Best gas thickness for a charge-exchange neutral-beam source

A beam of fast O₂⁺ ions becomes a beam of fast O₂ molecules when it crosses O₂ gas and the ions capture electrons. More gas converts more ions, but it also removes more of the neutrals already made. The gas column that delivers the most fast neutrals to a carbon surface follows from two cross sections.

1. Premises and definitions

Let s be the distance along the beam and N(s) the number of gas molecules per volume. The gas column crossed up to s is

X(s) = ∫₀ˢ N(s′) ds′,   (1)

a number of molecules per area. For uniform gas of length L it is X = NL. All particle numbers below are counted per ion injected at X = 0:

I(X) = number of fast ions still in the beam,
Y(X) = number of fast neutrals in the useful beam.

Y is called the neutral yield. The useful beam consists of the particles whose direction and energy are accepted by the carbon-removal step. The model rests on six premises.

(a) The gas molecules are at rest and act independently. Each event involves one beam particle and one gas molecule.

(b) Ions convert by O₂⁺(fast) + O₂(slow) → O₂(fast) + O₂⁺(slow), with cross section σc. The new neutral keeps the energy and direction of the ion and therefore starts inside the useful beam.

(c) Ions have no other loss. Section 7 removes this premise.

(d) Fast neutrals leave the useful beam with cross section σs. This covers every collision that turns them out of the accepted directions, takes them out of the accepted energies or ionises them. Particles lost in this way do not return.

(e) Both cross sections are positive and have the same value at every depth.

(f) Behind the gas, a transverse field deflects the remaining ions away from the surface. Slow ions and recoiling gas molecules do not count as useful beam. Section 6 considers a source without the deflecting field.

2. Rate equations

A slab of thickness ds and area A contains N A ds molecules. If each presents an area σ for some event, and the slab is thin enough that these areas do not overlap, they cover the fraction σN ds = σ dX of A. This fraction is the probability of the event for one beam particle crossing the slab.

Ions disappear by conversion, so dI = −σc I dX. Each lost ion adds one neutral, while neutrals are lost with probability σs dX. Hence

dI/dX = −σc I,   (2)
dY/dX = σc I − σs Y,   (3)

with I(0) = 1 and Y(0) = 0. The density N(s) enters through X alone. Two gas profiles with the same column therefore give the same yield, whatever their shapes.

3. Neutral yield at a given column

Equation (2) with I(0) = 1 gives

I(X) = exp(−σc X).   (4)

Insert this in equation (3), move the loss term to the left and multiply by exp(σs X). The left side becomes the derivative of a product:

d/dX [Y exp(σs X)] = σc exp[(σs − σc)X].   (5)

Integrate from 0 to X. Since Y(0) = 0, the lower limit contributes nothing on the left. For σs ≠ σc,

Y exp(σs X) = σc {exp[(σs − σc)X] − 1}/(σs − σc).

Multiplication by exp(−σs X) gives

Y(X) = σc [exp(−σc X) − exp(−σs X)]/(σs − σc).   (6)

The same result can be written as a sum over the depth X′ at which an ion converts:

Y(X) = ∫₀ˣ σc exp(−σc X′) exp[−σs(X − X′)] dX′.   (7)

The first two factors give the probability per column of conversion at X′. The last factor is the probability that the neutral survives the remaining column X − X′. The integrand is positive, so Y is positive for every X > 0, whichever cross section is larger.

For σs = σc the right side of equation (5) is the constant σc. Integration then gives

Y(X) = σc X exp(−σc X).   (8)

4. The best column

Take σs ≠ σc first. Differentiating equation (6) and taking out a common factor gives

dY/dX = [σc exp(−σs X)/(σs − σc)] {σs − σc exp[(σs − σc)X]}.   (9)

The factor in front of the braces has no zero at finite X. The derivative vanishes when exp[(σs − σc)X] = σs/σc, which has the single solution

Xm = ln(σs/σc)/(σs − σc).   (10)

The logarithm and the denominator have the same sign, so Xm is positive.

The sign of the derivative shows that this is a maximum. If σs > σc, the prefactor in equation (9) is positive and the braces fall from positive to negative values at Xm. If σs < σc, the prefactor is negative and the braces rise from negative to positive values at Xm. In both cases Y rises before Xm and falls after it. The stationary point is the global maximum.

For equal cross sections, equation (8) gives

dY/dX = σc(1 − σc X) exp(−σc X).

This is positive for X < 1/σc and negative for X > 1/σc. The maximum is at Xm = 1/σc, and its height is 1/e.

The two cases join continuously. Put σ = (1 − t)σc + tσs, which runs from σc to σs as t runs from 0 to 1. Since dσ = (σs − σc) dt,

Xm = [1/(σs − σc)] ∫ dσ/σ = ∫₀¹ dt/[(1 − t)σc + tσs].   (11)

At σs = σc the last integrand is 1/σc, and the integral reproduces Xm = 1/σc. Equation (11) has two further consequences. The best column lies between 1/σc and 1/σs when these differ, because it is an average of 1/σ over the interval between the cross sections. It also becomes smaller when either cross section increases, because the denominator of the integrand then increases at every t between 0 and 1.

Equation (10) is unchanged when σc and σs are exchanged. Two sources with exchanged cross sections thus need the same gas column. Their peak yields differ, as the next section shows.

5. Height of the maximum

At the maximum dY/dX = 0, so equation (3) requires production and loss to balance:

σc I(Xm) = σs Y(Xm).   (12)

Let Ym = Y(Xm) and r = σs/σc. Equation (12) gives Ym = I(Xm)/r. From equation (10), exp[(σs − σc)Xm] = r, and therefore

Ym = exp(−σc Xm) exp[−(σs − σc)Xm] = exp(−σs Xm).   (13)

Thus the peak yield equals the probability that one neutral would survive the whole column Xm. For r ≠ 1, insertion of σs Xm = r ln r/(r − 1) gives

Ym = r^[−r/(r − 1)].   (14)

To find how Ym depends on r, multiply equation (11) by σs and divide numerator and denominator of the integrand by r:

−ln Ym = σs Xm = ∫₀¹ dt/[(1 − t)/r + t].   (15)

An increase in r lowers the denominator for every t between 0 and 1 and so raises the integral. The peak yield therefore falls as r rises. At r = 1 the integral is 1 and Ym = 1/e. It follows that Ym exceeds 1/e when neutrals are lost less readily than ions convert, and is below 1/e in the opposite case.

This fall of the peak yield with rising r appears in the curves of equations (6) and (8), plotted against σc X for r = 1/4, 1 and 4. As r rises at fixed σc, the maximum becomes lower and moves to a smaller gas column.

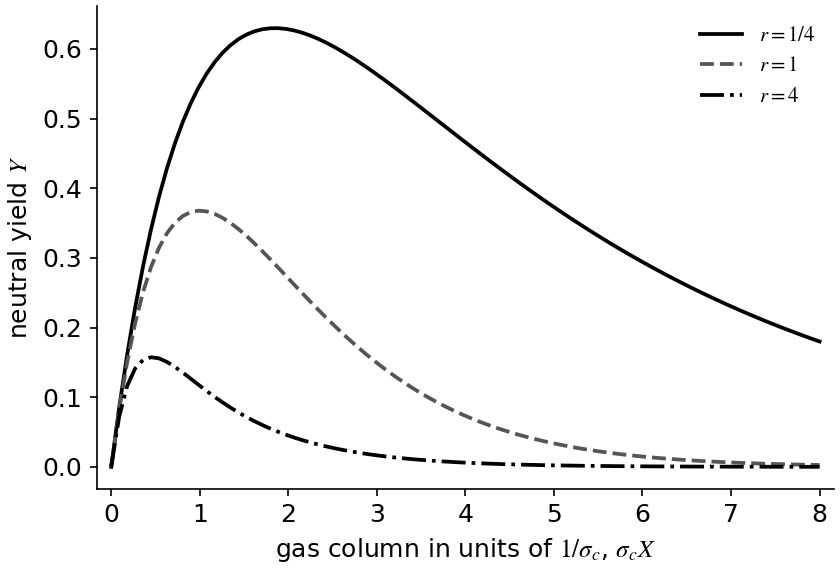

The following values come from equations (10), (12) and (14), and for r = 1 from equation (8):

r = 1/4: σc Xm = 1.85, Ym = 0.630, I(Xm) = 0.157
r = 1/2: σc Xm = 1.39, Ym = 1/2, I(Xm) = 1/4
r = 1: σc Xm = 1, Ym = 0.368, I(Xm) = 0.368
r = 2: σc Xm = 0.693, Ym = 1/4, I(Xm) = 1/2
r = 4: σc Xm = 0.462, Ym = 0.157, I(Xm) = 0.630

6. Yield, neutral share and undeflected ions

The phrase "neutral fraction" can denote two quantities. One is the yield Y, which is normalised to the injected ions. The other is the neutral share of the beam that emerges from the gas before the deflecting field,

F = Y/(I + Y).   (16)

The maximum at Xm belongs to Y. To see how F behaves, form the ratio G = Y/I from equations (4) and (6):

G(X) = σc {1 − exp[−(σs − σc)X]}/(σs − σc),   (17)

dG/dX = σc exp[−(σs − σc)X] > 0.   (18)

For equal cross sections G = σc X, which also rises. Since F = G/(1 + G) increases with G, the neutral share rises with every addition of gas and has no maximum at a finite column.

At the best column, equation (12) gives G = σc/σs and hence

F(Xm) = σc/(σc + σs).   (19)

As X grows without limit, F approaches 1 if σs ≤ σc, because G then grows without limit. If σs > σc, G approaches σc/(σs − σc), and F approaches σc/σs. In that case added gas cannot raise the neutral share above σc/σs, and the deflecting field is needed for a purer beam.

Now let the deflecting field be absent, so that the remaining ions also strike the carbon. Suppose that each fast neutral removes η carbon atoms, each fast ion removes wη with w ≥ 0, and thermal O₂ removes none. The number of carbon atoms removed per injected ion is η(Y + wI). Equations (2) and (3) give

d(Y + wI)/dX = (1 − w)σc I − σs Y = σs I [(1 − w)σc/σs − G].   (20)

For w ≥ 1 the derivative is negative at every X > 0, so the largest removal occurs without gas. For w < 1 the bracket starts positive, because G(0) = 0. It changes sign once, because G rises steadily and eventually exceeds σc/σs. Setting G = (1 − w)σc/σs in equation (17) and solving for X gives, for σs ≠ σc,

Xw = −ln[1 − (1 − w)(1 − σc/σs)]/(σs − σc).   (21)

For w = 0 the argument of the logarithm is σc/σs, and equation (21) returns to equation (10). For 0 < w < 1 the required G is smaller than at w = 0. Since G increases with X, the best column is then smaller than Xm. Deflection of the ions is thus part of the premises behind equation (10) when carbon removal is the quantity to be maximised.

7. Additional loss of ions

Let ions also leave the beam with a cross section σe without producing a useful neutral. This includes charge exchange in which the new neutral falls outside the useful beam, while σc now counts the conversions that leave it inside. The total ion loss cross section is D = σc + σe, and equations (2) and (3) become

dI/dX = −DI, dY/dX = σc I − σs Y.   (22)

The first has the solution I = exp(−DX). The source term in the second is σc exp(−DX), which is σc/D times the source term D exp(−DX) of the original problem with σc replaced by D. Because the equation is linear and Y(0) = 0, the yield carries the same factor. For σs ≠ D,

Y(X) = σc [exp(−DX) − exp(−σs X)]/(σs − D),   (23)
Xm = ln(σs/D)/(σs − D), Ym = (σc/D) exp(−σs Xm).   (24)

For σs = D the best column is 1/D and the peak is σc/(eD). By the argument after equation (11), the extra ion loss makes the best column smaller. With σe = 0, equations (24) return to equations (10) and (13).

8. Tolerance of the gas setting

Return to σe = 0 and σs ≠ σc, and let the column differ from its best value by δ, so that X = Xm + δ ≥ 0. Equations (12) and (13) give exp(−σc Xm) = (σs/σc)Ym and exp(−σs Xm) = Ym. With these values equation (6) becomes

Y(Xm + δ)/Ym = [σs exp(−σc δ) − σc exp(−σs δ)]/(σs − σc).   (25)

Expand both exponentials. The constant terms add to 1 and the linear terms cancel. The quadratic terms add to σcσs(σc − σs)δ²/[2(σs − σc)]. Therefore

Y(Xm + δ)/Ym = 1 − σcσs δ²/2 + terms of order δ³.   (26)

The loss of yield starts at second order in the column error.

An excess and a deficit of equal size have different effects. For 0 < δ ≤ Xm, subtracting equation (25) at −δ from equation (25) at +δ gives

[Y(Xm + δ) − Y(Xm − δ)]/Ym = 2[σc sinh(σs δ) − σs sinh(σc δ)]/(σs − σc).   (27)

The function sinh(z)/z increases for z > 0, as its power series with positive coefficients shows. The numerator in equation (27) thus has the sign of σs − σc, and the quotient is positive. For the same error in column, too much gas costs less yield than too little.

9. From column to pressure

For an ideal gas at temperature T and pressure p, N = p/(kB T). A uniform cell of length L reaches the best column at

pm = kB T Xm/L.   (28)

If pressure or temperature varies along the path, the condition is ∫ p ds/(kB T) = Xm, with T inside the integral. The integral includes gas that streams out of the cell openings along the beam.

10. Illustration: O₂⁺ through O₂ for carbon removal

An O₂⁺ beam of 100 eV enters a uniform O₂ cell of length 10 cm at 300 K. The incident current density is 1 A/m². The cross sections are assumed parameters of the model: σc = 2 × 10⁻¹⁵ cm² for conversion and σs = 5 × 10⁻¹⁶ cm² for loss of neutrals. There is no additional ion loss, and the remaining ions are deflected. The results below belong to this model source.

The ratio of cross sections is r = 0.250. Equation (10) gives

Xm = ln(σs/σc)/(σs − σc) = 9.24 × 10¹⁴ cm⁻².

From equation (28), the required pressure is pm = 0.383 Pa.

Equation (13) gives a peak neutral yield Ym = 0.630, which is above 1/e because r < 1. The remaining ion number is I(Xm) = 0.157. The rest, 1 − I(Xm) − Ym = 0.213, consists of particles that became neutral and then left the useful beam. Before deflection the neutral share is F(Xm) = 0.800.

A column of 1/σc, which would be best for equal cross sections, gives a yield of 0.548 here. The correct column thus raises the yield by a factor of 1.15.

If the column is 20 percent above Xm, equation (25) gives a relative yield loss of 1.47 percent. If it is the same amount below Xm, the loss is 2.00 percent. The quadratic term of equation (26) gives 1.71 percent for either sign.

With elementary charge q, the flux of fast neutrals at the surface is

Φ = JYm/q = 3.93 × 10¹⁸ m⁻² s⁻¹,

for a beam whose cross-sectional area stays constant. Each useful neutral carries the incident energy by premise (b) and is taken to keep it, so the energy flux is 63.0 W/m².

For the carbon film, assume η = 0.5 carbon atoms removed per fast neutral and an atomic density ρ = 10²³ cm⁻³. A removed volume per area and time of ηΦ/ρ gives a surface recession rate of

ηΦ/ρ = 0.0197 nm/s.

At fixed J, η and ρ this rate is proportional to Y. The gas pressure of 0.383 Pa therefore maximises both the delivered neutral flux and the carbon removal rate of the model source.